Dear colleague,

A gate over a uniformly doped p-type source opens line tunnelling, that is, band-to-band tunnelling along the gate field, at the voltage

$$V_{\rm on}=V_{\rm FB}+\frac{E_g}{q}+\frac{\sqrt{2\varepsilon_s N E_g}}{C_{\rm ox}}. \tag{1}$$

I derive this for you twice: first from the potential profile and the alignment of the band edges, then from the minimum of the energy of the stack.

## The model

The stack is planar and laterally uniform. It consists of an ideal metal gate, an oxide of thickness $t_{\rm ox}$ and permittivity $\varepsilon_{\rm ox}$, and a source of permittivity $\varepsilon_s$ and direct gap $E_g$. The depth $x$ is measured from the oxide interface into the source. I use SI units with absolute permittivities; $q$ is the positive elementary charge and $E_g$ is an energy. Charges and energies of the stack are taken per unit gate area, and $C_{\rm ox}=\varepsilon_{\rm ox}/t_{\rm ox}$.

The gate voltage $V$ is measured from the source contact. The oxide and the interface carry no fixed or trapped charge, so the flat-band voltage is $V_{\rm FB}=(\Phi_g-\Phi_s)/q$, where $\Phi_g$ and $\Phi_s$ are the work functions of gate and source.

The acceptors are fully ionised and form a continuous density $N$. I take zero temperature and neglect both the Fermi energy of the holes and the confinement energy of the electrons. The Fermi level of the neutral source then coincides with its valence band edge. For $V>V_{\rm FB}$ the holes retreat from the interface and leave a depleted layer with a sharp edge at depth $W$. The source is thicker than this layer.

## First route: potential profile and band alignment

Let $\psi(x)$ be the electrostatic potential relative to the neutral source. With the conduction band empty, the charge density in the depleted layer is $-qN$, and Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon_s},\qquad 0<x<W.$$

Potential and field vanish in the neutral region and are continuous at $x=W$. Two integrations from that edge give the field $F=-d\psi/dx$ and the potential:

$$F(x)=\frac{qN}{\varepsilon_s}(W-x),\qquad \psi(x)=\frac{qN}{2\varepsilon_s}(W-x)^2.$$

The surface band bending is therefore $\psi_s=\psi(0)=qNW^2/2\varepsilon_s$. The displacement is continuous across the interface, which fixes the uniform oxide field:

$$\varepsilon_{\rm ox}F_{\rm ox}=\varepsilon_sF(0)=qNW=\sqrt{2\varepsilon_s qN\psi_s}.$$

The voltage in excess of flat band is the sum of the band bending and the oxide drop $F_{\rm ox}t_{\rm ox}$:

$$V=V_{\rm FB}+\psi_s+\frac{\sqrt{2\varepsilon_s qN\psi_s}}{C_{\rm ox}}. \tag{2}$$

The right side increases with $\psi_s$, so each band bending belongs to one gate voltage.

Now place the zero of electron energy at the valence band edge of the neutral source. The local band edges are

$$E_v(x)=-q\psi(x),\qquad E_c(x)=E_g-q\psi(x).$$

An electron tunnelling elastically at energy $E$ needs a starting point with $E\le E_v$ and an end point with $E\ge E_c$. Its momentum parallel to the interface is conserved. Because the gap is direct, the two band extrema have the same parallel momentum, and the transition between them is the first to open.

The highest valence edge is $0$, reached at $x=W$. The lowest conduction edge is $E_g-q\psi_s$, reached at $x=0$. The allowed energies thus form the window

$$E_g-q\psi_s\le E\le 0,$$

which is empty for $q\psi_s<E_g$ and opens at $\psi_s=E_g/q$. Inserting this value in (2) turns $q\psi_s$ under the root into $E_g$ and gives (1).

At onset the tunnelling path runs from the depletion edge to the interface. Its length and the oxide drop are

$$W_{\rm on}=\sqrt{\frac{2\varepsilon_sE_g}{q^2N}},\qquad V_{\rm ox}=\frac{\sqrt{2\varepsilon_sNE_g}}{C_{\rm ox}}.$$

Differentiating (2) at onset gives

$$\eta\equiv\frac{dV}{d\psi_s}=1+\frac{qV_{\rm ox}}{2E_g},$$

so just above onset, with the conduction band kept empty, the window has the width $q(V-V_{\rm on})/\eta$ to first order.

## Second route: minimum of the energy

Here I use neither the potential profile nor the band alignment. Start at flat band and transfer electrons from the gate to the source until the gate holds the charge $Q>0$. The source can accommodate them in two ways. They can fill holes, which uncovers acceptors of total charge $-Q_d$, or they can enter the conduction band as a sheet of charge $-Q_n$ at the interface. Neutrality requires

$$Q=Q_d+Q_n,\qquad 0\le Q_d\le Q.$$

I leave the division open and let the energy decide it. There are four contributions.

1. Moving one electron from the Fermi level of the gate to that of the source costs $\Phi_g-\Phi_s$, apart from field energy. For $Q/q$ electrons this makes $V_{\rm FB}Q$.

2. The oxide holds the uniform displacement $Q$ and stores the field energy $Q^2/2C_{\rm ox}$.

3. By Gauss's law the displacement at depth $x>0$ equals the magnitude of the charge lying deeper than $x$, namely $Q_d-qNx$. The source therefore stores
$$\int_0^{Q_d/qN}\frac{(Q_d-qNx)^2}{2\varepsilon_s}\,dx=\frac{Q_d^3}{6\varepsilon_sqN}.$$

4. Filling a hole costs no band energy, since the holes lie at the Fermi level. Each conduction electron costs $E_g$, which makes $E_gQ_n/q$.

The total is

$$U(Q,Q_d)=V_{\rm FB}Q+\frac{Q^2}{2C_{\rm ox}}+\frac{Q_d^3}{6\varepsilon_sqN}+\frac{E_g}{q}(Q-Q_d). \tag{3}$$

A band-to-band transition creates an electron at the interface and a hole that neutralises an acceptor at the depletion edge. It thus converts depletion charge into sheet charge at fixed $Q$. The energy it takes, per pair, is

$$-q\,\frac{\partial U}{\partial Q_d}=E_g-\frac{Q_d^2}{2\varepsilon_sN}.$$

This decreases steadily with $Q_d$ and passes through zero at

$$Q_*=\sqrt{2\varepsilon_sNE_g}.$$

For $Q<Q_*$ a pair costs energy throughout the allowed range of $Q_d$. The minimum of (3) then lies at the end point $Q_d=Q$, and there are no conduction electrons. For $Q>Q_*$ the first pairs release energy, and the minimum lies at $Q_d=Q_*$, with $Q_n=Q-Q_*$. Since $U$ is convex in $Q_d$, these are the global minima. Pair creation sets in at $Q=Q_*$.

To convert this charge into a voltage, note that the supply does the work $V\,dQ$ in reversible charging. Hence $V=dU_{\min}/dQ$, where $U_{\min}$ is (3) at its minimum. The two branches give

$$V=V_{\rm FB}+\frac{Q}{C_{\rm ox}}+\begin{cases}\dfrac{Q^2}{2\varepsilon_sqN}, & Q\le Q_*,\\[2ex] \dfrac{E_g}{q}, & Q\ge Q_*.\end{cases} \tag{4}$$

They meet at $Q=Q_*$, where the voltage is $V_{\rm FB}+E_g/q+Q_*/C_{\rm ox}$. This is (1) again.

## Numbers for your stack

For your InGaAs source under aluminium oxide I take a model stack with your doping of 10¹⁹ cm$^{-3}$ and oxide thickness of 3 nm. I assume a gap of 0.75 eV and relative permittivities of 14 for the source and 9 for the oxide. The results belong to this model and are not data on the two materials.

| Quantity | Model value |
|---|---|
| Oxide capacitance $C_{\rm ox}$ | 0.0266 F/m² |
| Uncovered acceptors $Q_*/q$ | 1.08 × 10¹³ cm$^{-2}$ |
| Depletion width $W_{\rm on}$ | 10.8 nm |
| Surface field $F(0)$ at onset | 0.139 V/nm |
| Oxide field $F_{\rm ox}$ at onset | 0.217 V/nm |
| Oxide drop $V_{\rm ox}$ | 0.650 V |
| $V_{\rm on}-V_{\rm FB}$ | 1.40 V |
| Factor $\eta$ | 1.43 |

The oxide drop scales as $t_{\rm ox}\sqrt N$. If you quadruple the doping or double the oxide thickness, $V_{\rm on}-V_{\rm FB}$ rises to 2.05 V.

The onset voltage from flat band, $V_{\rm on}-V_{\rm FB}$, is plotted from (1) against the doping for your 3 nm oxide and for half and twice that thickness, with the gap held at 0.75 eV and the permittivities unchanged. At low doping all three curves approach the band bending $E_g/q$, and the oxide thickness matters little. The height of each curve above that line is the oxide drop $V_{\rm ox}$, which grows as $\sqrt N$ and overtakes the band bending sooner the thicker the oxide is.

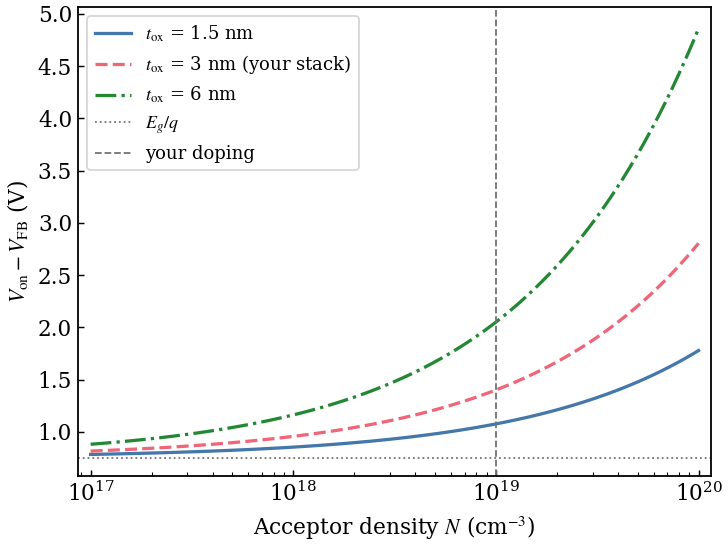

## What each route assumes

**Both routes** use Gauss's law, the planar geometry, constant permittivities, a uniform acceptor density, a sharp depletion edge and a gap that is free of states and independent of the field. Neither contains a transition rate, so (1) locates a threshold and assigns no value to the current.

**The first route** takes the onset to be the first overlap of the band edges, with elastic tunnelling between them. It assumes that the conduction band is empty, so that no inversion charge enters Poisson's equation. It also assumes that conduction states begin at the local band edge. If confinement places the lowest electron level an energy $\Delta$ above the surface edge at onset, the window opens at $q\psi_s=E_g+\Delta$. Equation (2) then gives (1) with $E_g+\Delta$ in both places, and the onset rises by $\eta\Delta/q$ to first order in $\Delta$.

**The second route** takes the onset to be the point where a pair first costs no energy. It needs no premise about how the electron crosses the gap. It assumes instead zero temperature, reversible charging, an electron sheet of zero thickness, and no other contact that supplies or removes electrons. The absence of inversion charge below onset is then a result of the minimisation. Above onset, (4) gives $Q_n=C_{\rm ox}(V-V_{\rm on})$, whereas (2) describes a surface from which the electrons are drained. The two routes describe the same state up to $V_{\rm on}$ and different states beyond it.

**The two definitions of onset coincide** because I put the Fermi level at the valence band edge. To see this, let it lie an energy $\zeta$ below the edge, in a single parabolic band of hole mass $m_h$, so that $\zeta=\hbar^2(3\pi^2N)^{2/3}/2m_h$. Keep zero temperature and the sharp depletion edge. The mean kinetic energy of a hole is $3\zeta/5$, so filling holes from the Fermi level costs $2\zeta/5$ each, while a conduction electron costs $E_g+\zeta$. The last term of (3) becomes $[\tfrac25\zeta Q_d+(E_g+\zeta)Q_n]/q$, and the same minimisation gives

$$V_{\rm on}'=V_{\rm FB}+\frac{E_g+\zeta}{q}+\frac{\sqrt{2\varepsilon_sN\left(E_g+\tfrac35\zeta\right)}}{C_{\rm ox}}.$$

This is the threshold for electrons from occupied valence states, which now end at $\zeta$ below the band edge. With an assumed hole mass of 0.5 free-electron masses, $\zeta$ is 33.9 meV, and the model's onset, measured from flat band, rises by 43 mV. For $\zeta\to0$ the expression reduces to (1).